# Phase, transmission and width drift of an oxidising shifter

Part of a metal film on a mask turns into oxide: a depth $x$ of metal becomes a thickness $gx$ of oxide. The phase $\phi$ and the transmission $T$ of the film, both relative to a clear opening, and the width $w$ of a line then change by

$$\Delta\phi=\frac{2\pi x}{\lambda}\,[\,g(m-1)-(n-1)\,],\qquad \Delta\ln T=\frac{4\pi x}{\lambda}\,(k-gq),\qquad \Delta w=2(g-1)x .$$

The first two expressions are the propagation part of the drift. Step 5 derives the part that comes from reflections between the interfaces.

## Premises and conventions

- Light of vacuum wavelength $\lambda$ arrives at normal incidence through a thick transparent substrate of index $N_0=n_s$. It passes the metal, then the oxide, and leaves into air of index $N_3=1$. Reflections from the far side of the substrate are left out.
- Fields vary as $e^{-i\omega t}$, and $k_0=2\pi/\lambda$. A forward wave in a medium of index $N$ is $e^{ik_0Nz}$. The metal has $N_1=n+ik$ and the oxide $N_2=m+iq$, so positive $k$ and $q$ mean absorption. A positive phase change means more delay relative to the opening.
- All media are uniform, isotropic and non-magnetic, with plane, sharp interfaces. Their indices stay fixed during oxidation.
- The metal is $d$ thick and already carries an oxide skin of thickness $s$. A further depth $x<d$ is converted. The list of interfaces is therefore the same before and after.
- No metal atoms are lost. The oxide does not stretch along the surface, so it expands along the surface normal.
- Phase and transmission refer to the interior of a wide feature, where the stack can be treated as laterally infinite.

## Step 1: the thickness ratio

Let $c_1$ and $c_2$ be the numbers of metal atoms per volume in metal and oxide. An area $A$ of converted metal holds $c_1Ax$ metal atoms. The new oxide covers the same area and holds $c_2A(gx)$. Conservation gives

$$g=\frac{c_1}{c_2}.$$

## Step 2: the amplitude through the stack

Let $F$ and $B$ be the forward and backward field amplitudes. At an interface between media $a$ and $b$ the field and its derivative along $z$ are continuous:

$$F_a+B_a=F_b+B_b,\qquad N_a(F_a-B_a)=N_b(F_b-B_b).$$

Solving for the amplitudes in $a$ gives

$$\begin{pmatrix}F_a\\B_a\end{pmatrix}=\frac1{t_{ab}}\begin{pmatrix}1&r_{ab}\\r_{ab}&1\end{pmatrix}\begin{pmatrix}F_b\\B_b\end{pmatrix},\qquad t_{ab}=\frac{2N_a}{N_a+N_b},\quad r_{ab}=\frac{N_a-N_b}{N_a+N_b}.$$

Let $\delta_1=k_0N_1d$ and $\delta_2=k_0N_2s$. Going back from the end of layer $j$ to its start multiplies $F$ by $e^{-i\delta_j}$ and $B$ by $e^{i\delta_j}$.

No light comes in from the air side, so $B_3=0$. Start there with $F_3$ and work back:

1. At the start of the air, the oxide has amplitudes $(1,\;r_{23})F_3/t_{23}$.
2. At the start of the oxide they are $(e^{-i\delta_2},\;r_{23}e^{i\delta_2})F_3/t_{23}$.
3. At the end of the metal they are $(e^{-i\delta_2}+r_{12}r_{23}e^{i\delta_2},\;r_{12}e^{-i\delta_2}+r_{23}e^{i\delta_2})F_3/(t_{12}t_{23})$.
4. Crossing the metal and the substrate interface gives
$$F_0=\frac{F_3}{t_{01}t_{12}t_{23}}\left[e^{-i\delta_1}(e^{-i\delta_2}+r_{12}r_{23}e^{i\delta_2})+r_{01}e^{i\delta_1}(r_{12}e^{-i\delta_2}+r_{23}e^{i\delta_2})\right].$$

Taking $e^{-i(\delta_1+\delta_2)}$ out of the bracket, the transmitted amplitude $t=F_3/F_0$ is

$$t=\frac{t_{01}t_{12}t_{23}\,e^{i(\delta_1+\delta_2)}}{D},\qquad D=1+r_{01}r_{12}e^{2i\delta_1}+r_{12}r_{23}e^{2i\delta_2}+r_{01}r_{23}e^{2i(\delta_1+\delta_2)}.$$

The numerator is the direct path: three interface factors and one pass through each layer. The denominator $D$ contains the internal reflections.

## Step 3: comparison with the opening

Compare both beams at one fixed plane in air, at height $H$ above the substrate and above the film before and after oxidation. Beside the film, light travels the full height in air and has amplitude $t_{03}e^{ik_0H}$. Above the film, the remaining air path is $H-d-s$. The amplitude ratio is

$$\rho=\frac{t\,e^{ik_0(H-d-s)}}{t_{03}e^{ik_0H}}=\frac{t_{01}t_{12}t_{23}}{t_{03}D}\;e^{ik_0[(N_1-1)d+(N_2-1)s]} .$$

Each $-1$ stands for air that the film displaces. Both beams are in air at this plane, so their intensity ratio is $T=|\rho|^2$. The relative phase is $\phi=\arg\rho$, followed continuously during growth.

## Step 4: the propagation part

Oxidation replaces $d$ by $d-x$ and $s$ by $s+gx$. The interface factors contain indices but no thicknesses, so they cancel from the ratio of the new value $\rho'$ to the old value:

$$\frac{\rho'}{\rho}=\frac{D}{D'}\exp\{ik_0x[g(N_2-1)-(N_1-1)]\},$$

where $D'$ is $D$ with the new thicknesses. Insert the complex indices into the exponent:

$$ik_0x[g(m-1)-(n-1)]-k_0x(gq-k).$$

The imaginary part is the phase change. The real part is the change of $\ln|\rho|$, and $\ln T=2\ln|\rho|$ doubles it. With $k_0=2\pi/\lambda$,

$$\Delta\phi=\frac{2\pi x}{\lambda}[g(m-1)-(n-1)],\qquad \Delta\ln T=\frac{4\pi x}{\lambda}(k-gq).$$

Neither depends on $d$ or $s$. "Without interface effects" therefore has a definite meaning here: the factor $D/D'$ is set to one.

## Step 5: the reflection part

Keeping that factor adds

$$\Delta\phi_r=\arg D-\arg D',\qquad \Delta\ln T_r=2\ln\left|\frac{D}{D'}\right| .$$

These terms do depend on $d$, $s$ and $n_s$. Because the layers absorb or are transparent, every exponential in $D$ has magnitude at most one. If $|r_{01}r_{12}|+|r_{12}r_{23}|+|r_{01}r_{23}|<1$, the real part of $D$ stays positive throughout growth. Both arguments can then be taken between $-\pi/2$ and $\pi/2$ without a jump.

## Step 6: the line width

Let $w$ be the distance between the outer oxide surfaces of a line with plane, parallel, vertical sidewalls. Consider a height away from the top corners and the foot of the line.

At each wall the boundary between metal and oxide moves inward by $x$. The oxide on that boundary becomes thicker by $gx$. The outer surface therefore moves outward by $gx-x=(g-1)x$. Two equally oxidised walls give

$$\Delta w=2(g-1)x .$$

The metal core becomes narrower by $2x$ at the same time. For $g>1$ the outer width and the core width thus drift in opposite directions.

## What to read from the formulas

- **Phase.** The propagation part vanishes when $g(m-1)=n-1$. If $n<1<m$, both terms in its bracket are positive, and so is the propagation part.
- **Transmission.** The propagation part vanishes when $k=gq$. It raises $T$ when $k>gq$.
- **Displaced air.** Leaving out the air path would replace the phase bracket by $gm-n$. This adds a false phase of $2\pi x(g-1)/\lambda$.

## Numerical illustration: 1 nm of chromium converted at 248 nm

Take a model film of the chromium and chromium oxide kind. The metal is $d=$ 30 nm thick under an oxide skin of $s=$ 2 nm, and the line is $w=$ 400 nm wide on the mask. A depth of 1 nm is converted at the top and at each sidewall.

The material parameters are assumed:

| Parameter | Assumed value |
|---|---|
| metal index $n$ | 0.85 |
| metal extinction $k$ | 2 |
| oxide index $m$ | 2.2 |
| oxide extinction $q$ | 0.4 |
| substrate index $n_s$ | 1.5 |
| metal atoms per volume in metal, $c_1$ | 8.2 × 10²² cm⁻³ |
| metal atoms per volume in oxide, $c_2$ | 4 × 10²² cm⁻³ |

Step 1 gives $g=$ 2.05. The sum of reflection products in Step 5 is 0.846, which is below one, so the stated choice of arguments applies. The drifts are:

| Contribution | Phase change in degrees | Change of $\ln T$ |
|---|---|---|
| propagation | 3.79 | 0.0598 |
| reflections | 1.33 | 0.0765 |
| sum | 5.12 | 0.136 |

Propagation alone raises $T$ by 6.16 percent of its initial value. With reflections the rise is 14.6 percent. In this model the reflection part is smaller than the propagation part in phase, but larger in $\ln T$. The short transmission formula therefore gives less than half of the model's total change in $\ln T$.

As oxidation goes deeper, the reflection part of $\Delta\ln T$ first rises, then falls and changes sign, so the short formula at first underestimates the total change and later overestimates it. The two parts and their sum are plotted against the converted depth $x$, with the initial thicknesses $d=$ 30 nm and $s=$ 2 nm, the wavelength $\lambda=$ 248 nm and the assumed material parameters held fixed.

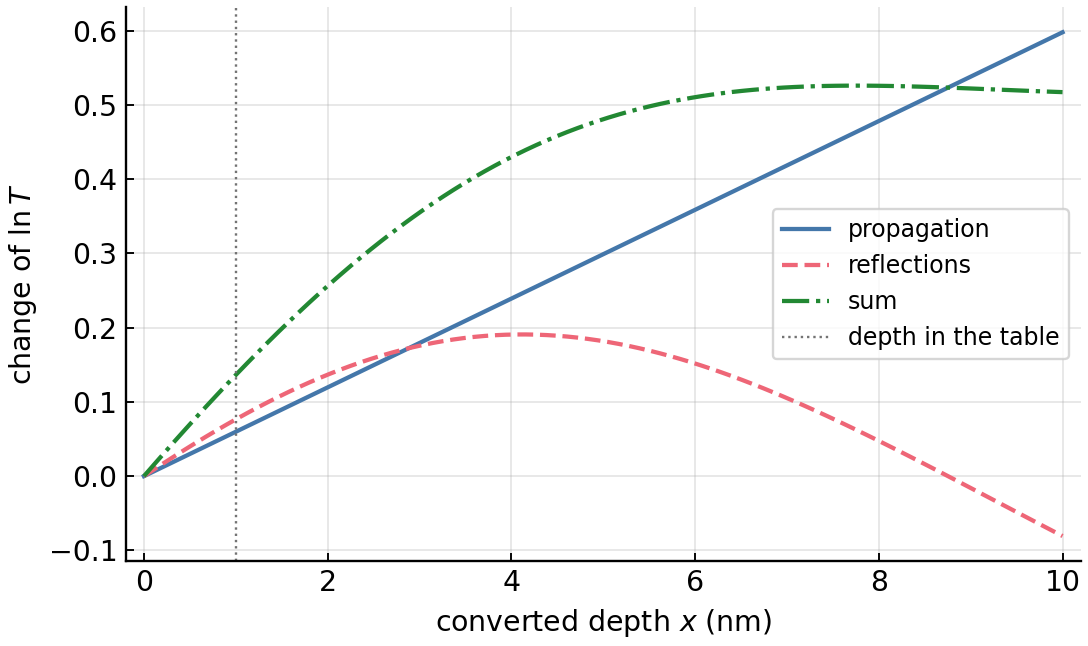

The line widens by 2.10 nm, from 400 nm to 402.1 nm, while its metal core narrows by 2 nm. All these drifts belong to the model with the assumed parameters.